# Steady centrifugal slurry film on a bare platen

**Claim.** Slurry fed at volume rate $Q$ to the centre of a smooth horizontal platen turning at angular speed $\Omega$ forms, in the thin viscous limit defined below, a steady film of thickness

$$h_0(r)=\left(\frac{3\mu Q}{2\pi\rho\,\Omega^2r^2}\right)^{1/3}.$$

Here $r$ is the distance from the axis, $\mu$ the viscosity and $\rho$ the density. I derive this first, then compute the leading corrections from inertia and gravity, so that the limit comes with its own error terms.

## 1. Premises and conventions

I use cylindrical coordinates that rotate with the platen. The platen surface is $z=0$, the free surface is $z=h(r)$, and $z$ points up. The velocity relative to the platen has components $u$ (radial, outward), $v$ (azimuthal, in the sense of rotation) and $w$ (vertical). The angular speed $\Omega$ is in radians per unit time, so one turn counts as $2\pi$. I write $\nu=\mu/\rho$.

1. The slurry is one homogeneous Newtonian liquid with constant $\mu$ and $\rho$.
2. The flow is steady and axisymmetric. There is no wafer, carrier or pad on the platen.
3. The liquid does not slip on the platen: $u=v=w=0$ at $z=0$.
4. The gas above exerts a uniform pressure $p_a$ and no shear. Surface tension is left out.
5. No liquid is lost by evaporation or through the platen. All of $Q$ enters inside the smallest radius considered.
6. The film varies smoothly in $r$ over a length of order $r$. The feed impact zone and the outer rim lie outside the annulus considered.

Three local dimensionless groups appear:

$$\frac hr,\qquad E=\frac{\Omega h^2}{\nu},\qquad \Gamma=\frac{g h}{\Omega^2r^2},$$

where $g$ is the acceleration of gravity. The group $E$ compares the time $h^2/\nu$ for momentum to diffuse across the film with the time $1/\Omega$. The group $\Gamma$ compares a hydrostatic pressure gradient of size $\rho gh/r$ with the centrifugal force density $\rho\Omega^2r$.

By the *thin* limit I mean $h/r\to0$ at fixed $E$ and $\Gamma$. By the *thin viscous* limit I mean that $E\to0$ and $\Gamma\to0$ as well.

## 2. The equations of the thin film

In the laboratory frame the azimuthal velocity is $\Omega r+v$. Its centripetal term is

$$\frac{(\Omega r+v)^2}{r}=\Omega^2r+2\Omega v+\frac{v^2}{r}.$$

The first term acts as the centrifugal drive in the rotating frame, and the second is the radial Coriolis term.

Continuity gives $w$ the size $uh/r$. Two simplifications follow as $h/r\to0$:

- Radial second derivatives in the viscous force have size $\nu u/r^2$. Compared with $\nu u/h^2$ from the vertical second derivative, they carry a factor $(h/r)^2$ and drop out.
- In the vertical momentum balance, viscous stress gives a pressure of size $\mu u/r$. Its radial gradient, $\mu u/r^2$, again carries a factor $(h/r)^2$ relative to $\mu u/h^2$. Vertical acceleration gives a pressure of size $\rho u^2h^2/r^2$, whose radial gradient carries the same factor relative to $\rho u^2/r$.

What remains of the vertical balance is hydrostatic:

$$p=p_a+\rho g(h-z),\qquad \frac{\partial p}{\partial r}=\rho g\,\frac{dh}{dr}.$$

The radial, azimuthal and continuity equations are then

$$u\,\partial_ru+w\,\partial_zu-\frac{v^2}{r}-2\Omega v-\Omega^2r=-g\,\frac{dh}{dr}+\nu\,\partial_z^2u,$$

$$u\,\partial_rv+w\,\partial_zv+\frac{uv}{r}+2\Omega u=\nu\,\partial_z^2v,$$

$$\frac1r\,\partial_r(ru)+\partial_zw=0.$$

The vanishing shear stress at the free surface becomes $\partial_zu=\partial_zv=0$ at $z=h$, since the slope terms in the stress condition also carry a factor $(h/r)^2$.

## 3. Velocity in the thin viscous limit

I first keep the centrifugal drive and the vertical viscous force. Sections 6 and 7 put the other terms back and show that their relative effect vanishes with $E$ and $\Gamma$. The radial equation is

$$\nu\,\frac{\partial^2u}{\partial z^2}=-\Omega^2r.$$

The right side does not depend on $z$. One integration, with $\partial_zu=0$ at $z=h$, gives

$$\frac{\partial u}{\partial z}=\frac{\Omega^2r}{\nu}(h-z).$$

A second integration, with $u=0$ at $z=0$, gives

$$u=\frac{\Omega^2r}{\nu}\left(hz-\frac{z^2}{2}\right).$$

The velocity is outward throughout $0<z\le h$ and largest at the free surface.

A force balance confirms the first integral. The shear stress on the platen is

$$\tau_w=\mu\,\partial_zu\big|_{z=0}=\rho\Omega^2rh.$$

This equals the centrifugal force on the column of liquid above a unit area of platen, as it must when the top carries no stress.

## 4. Flux and mass conservation

The radial volume flux per unit length of circumference is

$$q=\int_0^hu\,dz=\frac{\Omega^2r}{\nu}\left(\frac{h^3}{2}-\frac{h^3}{6}\right)=\frac{\Omega^2r\,h^3}{3\nu}.$$

To connect $q$ with the feed, I integrate continuity from $z=0$ to $z=h(r)$. Leibniz's rule gives

$$\int_0^h\partial_r(ru)\,dz=\frac{d}{dr}(rq)-r\,u(h)\,\frac{dh}{dr}.$$

In steady flow the free surface is a stream surface, so $w(h)=u(h)\,dh/dr$. On the platen $w=0$. The two surface terms cancel and leave

$$\frac{d}{dr}(rq)=0.$$

Hence $2\pi rq$ is the same at every radius in the annulus. By premise 5 it equals the feed rate:

$$2\pi r\,q=Q.$$

## 5. The thickness

Inserting the flux gives

$$\frac{2\pi\Omega^2r^2h^3}{3\nu}=Q.$$

The left side increases strictly with $h$ for $h>0$, so there is one positive solution:

$$\boxed{\,h_0(r)=\left(\frac{3\nu Q}{2\pi\Omega^2r^2}\right)^{1/3}=\left(\frac{3\mu Q}{2\pi\rho\Omega^2r^2}\right)^{1/3}}$$

The dimensions agree: $\nu Q$ has dimension length$^5$/time$^2$ and $\Omega^2r^2$ has length$^2$/time$^2$, so the bracket is a length cubed.

The exponents have a direct reading. The circumference contributes one factor $r$ and the centrifugal drive another, so $h_0^3\propto r^{-2}$. Therefore

$$h_0\propto r^{-2/3},\qquad \frac{dh_0}{dr}=-\frac{2h_0}{3r}.$$

At fixed radius, an eightfold feed rate doubles the thickness, and an eightfold angular speed divides it by four.

The mean radial speed is

$$\bar u=\frac{q}{h_0}=\frac{Q}{2\pi rh_0}=\frac{\Omega^2rh_0^2}{3\nu}\propto r^{-1/3}.$$

The film thins outward, yet its mean radial speed falls, because the circumference grows faster than the thickness shrinks. The surface speed is $\Omega^2rh_0^2/(2\nu)=\tfrac32\bar u$.

## 6. The inertial correction

I now restore the acceleration and Coriolis terms and compute their first effect on the flux. I set $\zeta=z/h$ and

$$f(\zeta)=\zeta-\frac{\zeta^2}{2},$$

so that the leading radial velocity is $u=\Omega rE\,f(\zeta)$.

**Azimuthal lag.** To leading order the azimuthal equation is $\nu\,\partial_z^2v=2\Omega u$. With $v=\Omega rE^2g_1(\zeta)$ it becomes

$$g_1''=2f,\qquad g_1(0)=0,\qquad g_1'(1)=0.$$

Two integrations give

$$g_1'=\zeta^2-\frac{\zeta^3}{3}-\frac23,\qquad g_1=\frac{\zeta^3}{3}-\frac{\zeta^4}{12}-\frac{2\zeta}{3}.$$

At the surface $g_1(1)=-5/12$, so the liquid there lags the platen by the fraction $5E^2/12$ of the local platen speed. The omitted terms $u\,\partial_rv$, $w\,\partial_zv$ and $uv/r$ are smaller than $2\Omega u$ by a factor of order $v/(\Omega r)$, that is, $E^2$.

**Convective acceleration.** Let $\psi$ be the stream function, with $u=\psi_z/r$ and $w=-\psi_r/r$. At leading order

$$\psi=\frac{Q}{2\pi}\,F(\zeta),\qquad F=3\left(\frac{\zeta^2}{2}-\frac{\zeta^3}{6}\right),\qquad F(1)=1.$$

The prefactor is constant, so streamlines are curves of constant $\zeta$. Following a liquid element therefore means differentiating $u$ with respect to $r$ at fixed $\zeta$. Along such a curve $u\propto rh_0^2\propto r^{-1/3}$, and

$$u\,\partial_ru+w\,\partial_zu=u\left(\frac{\partial u}{\partial r}\right)_{\zeta}=-\frac{u^2}{3r}=-\frac{\Omega^2rE^2f^2}{3}.$$

**Corrected profile.** I write $u=\Omega rE\,[f+E^2\varphi(\zeta)]$, leaving gravity for the next section. Dividing the radial equation by $\Omega^2r$ and collecting terms of order $E^2$ gives

$$\varphi''=-\frac{f^2}{3}-2g_1,\qquad \varphi(0)=0,\qquad \varphi'(1)=0.$$

The term $v^2/r$ contributes at order $E^4$ and does not enter.

The flux needs the integral of $\varphi$ alone. Since $f''=-1$, and $f$ satisfies the same boundary conditions as $\varphi$, integrating by parts twice leaves no boundary terms:

$$\int_0^1\varphi\,d\zeta=-\int_0^1\varphi f''\,d\zeta=-\int_0^1f\varphi''\,d\zeta=\frac13\int_0^1f^3d\zeta+2\int_0^1fg_1\,d\zeta.$$

The first integral is

$$\int_0^1f^3d\zeta=\frac14-\frac3{10}+\frac18-\frac1{56}=\frac2{35}.$$

For the second I use $f=g_1''/2$ and integrate by parts:

$$2\int_0^1fg_1\,d\zeta=\int_0^1g_1g_1''\,d\zeta=-\int_0^1(g_1')^2d\zeta=-\left(\frac15+\frac1{63}\right)=-\frac{68}{315}.$$

Therefore

$$\int_0^1\varphi\,d\zeta=\frac2{105}-\frac{68}{315}=-\frac{62}{315}.$$

The two parts have opposite signs. A liquid element slows as it moves out, and its inertia then helps the outflow. The azimuthal lag weakens the centrifugal drive and opposes the outflow. The second effect is larger, so inertia reduces the flux at given thickness.

## 7. The gravity correction and the corrected thickness

The hydrostatic term changes the drive from $\Omega^2r$ to $\Omega^2r-g\,dh/dr$. At first order I insert the slope of the leading solution, $dh/dr=-2h/(3r)$:

$$\Omega^2r-g\,\frac{dh}{dr}=\Omega^2r\left(1+\frac{2\Gamma}{3}\right).$$

The film slopes downward in the outward direction, so gravity helps the outflow.

The leading dimensionless flux is $\int_0^1f\,d\zeta=1/3$. Dividing the inertial integral by this value and adding the gravity term gives

$$q=\frac{\Omega^2rh^3}{3\nu}\left[1+\frac23\Gamma-\frac{62}{105}E^2\right],$$

to first order in $\Gamma$ and $E^2$. As $E$ and $\Gamma$ tend to zero the bracket tends to 1, which justifies the balance used in section 3.

At fixed $Q$ the product of $h^3$ and the bracket must equal $h_0^3$. Let $E_0$ and $\Gamma_0$ be the groups evaluated with $h_0$. Taking the cube root and expanding to first order,

$$h=h_0\,(1+\delta),\qquad \delta=\frac{62}{315}E_0^2-\frac29\Gamma_0.$$

**Dependence on radius.** From $h_0\propto r^{-2/3}$ I get $E_0\propto r^{-4/3}$ and $\Gamma_0\propto r^{-8/3}$. Both parts of $\delta$ thus fall as $r^{-8/3}$, and their ratio does not depend on radius:

$$\frac{\Gamma_0}{E_0^2}=\frac{2\pi g\nu}{3Q\Omega^2}.$$

The radius at which the leading solution gives $E_0=1$ follows from $h_0^2=\nu/\Omega$:

$$r_*=\left(\frac{3Q}{2\pi\sqrt{\nu\Omega}}\right)^{1/2},\qquad E_0=\left(\frac{r_*}{r}\right)^{4/3}.$$

The condition $E_0\ll1$ therefore means $r\gg r_*$. A higher feed rate moves $r_*$ outward, while higher viscosity or angular speed moves it inward.

## 8. Liquid held on the platen and its transit time

Between radii $r_1$ and $r_2$ the leading film holds the volume

$$V=\int_{r_1}^{r_2}2\pi rh_0\,dr=\frac{3\pi}{2}\left[r_2^2h_0(r_2)-r_1^2h_0(r_1)\right],$$

because $rh_0\propto r^{1/3}$ integrates to $\tfrac34r^2h_0$.

An element on the streamline $\zeta$ moves at $u=3\bar uf(\zeta)$ and carries the flux weight $3f\,d\zeta$. The factors $3f$ cancel in the flux-weighted mean transit time:

$$\bar t=\int_0^13f\,d\zeta\int_{r_1}^{r_2}\frac{dr}{3\bar uf}=\int_{r_1}^{r_2}\frac{dr}{\bar u}=\frac VQ.$$

At the surface $u=\tfrac32\bar u$, so surface liquid crosses the same annulus in $\tfrac23\bar t$.

## 9. Numerical illustration

I take a silica slurry fed at 200 mL/min to a platen at 60 rpm. For this model slurry I assume a viscosity of 0.002 Pa s and a density of 1100 kg/m³. I set $g$ to 9.81 m/s². The thicknesses below belong to this model.

The angular speed is

$$\Omega=2\pi\times\frac{\text{turns per minute}}{\text{seconds per minute}},$$

which gives 6.28 rad/s. The feed rate is 3.33 cm³/s and the kinematic viscosity is 1.82 mm²/s.

At a radius of 200 mm the boxed formula gives

**$h_0$ = 122 µm.**

The mean radial speed there is 21.7 mm/s, and the platen itself moves at 1260 mm/s. Three radii compare as follows.

| $r$ (mm) | $h_0$ (µm) | $\bar u$ (mm/s) | $E_0$ | $\Gamma_0$ | $100\,\delta$ |
|---|---|---|---|---|---|
| 100 | 194 | 27.3 | 0.130 | 0.00483 | 0.227 |
| 200 | 122 | 21.7 | 0.0517 | 7.60 × 10⁻⁴ | 0.0358 |
| 300 | 93.4 | 18.9 | 0.0301 | 2.58 × 10⁻⁴ | 0.0121 |

The last column is the first-order thickness shift in percent. It is positive, so the inertial part outweighs the gravity part in this model, and it stays below 1% at all three radii. The radius $r_*$ is 21.7 mm, inside the innermost radius of the table. The ratio $h_0/r$ at that innermost radius is 0.00194.

How does the film thickness vary across the annulus, and how much does the platen speed change it? The plot shows the leading thickness $h_0(r)$ at 30, 60 and 120 rpm, with the feed rate held at 200 mL/min, the viscosity at 0.002 Pa s and the density at 1100 kg/m³. The film thins outward at each speed, and faster rotation makes it thinner at every radius shown.

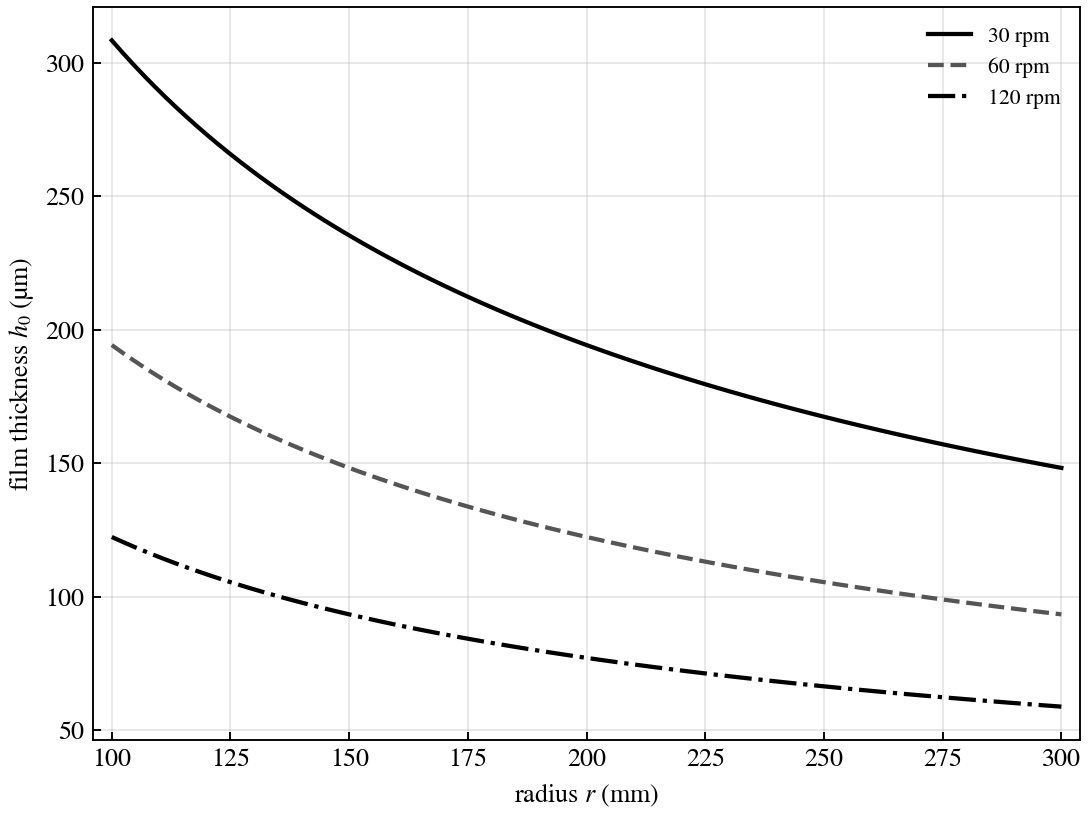

Between 100 mm and 300 mm the film holds 30.5 mL. The flux-weighted mean transit time across this annulus is 9.14 s, and the surface liquid crosses it in 6.09 s.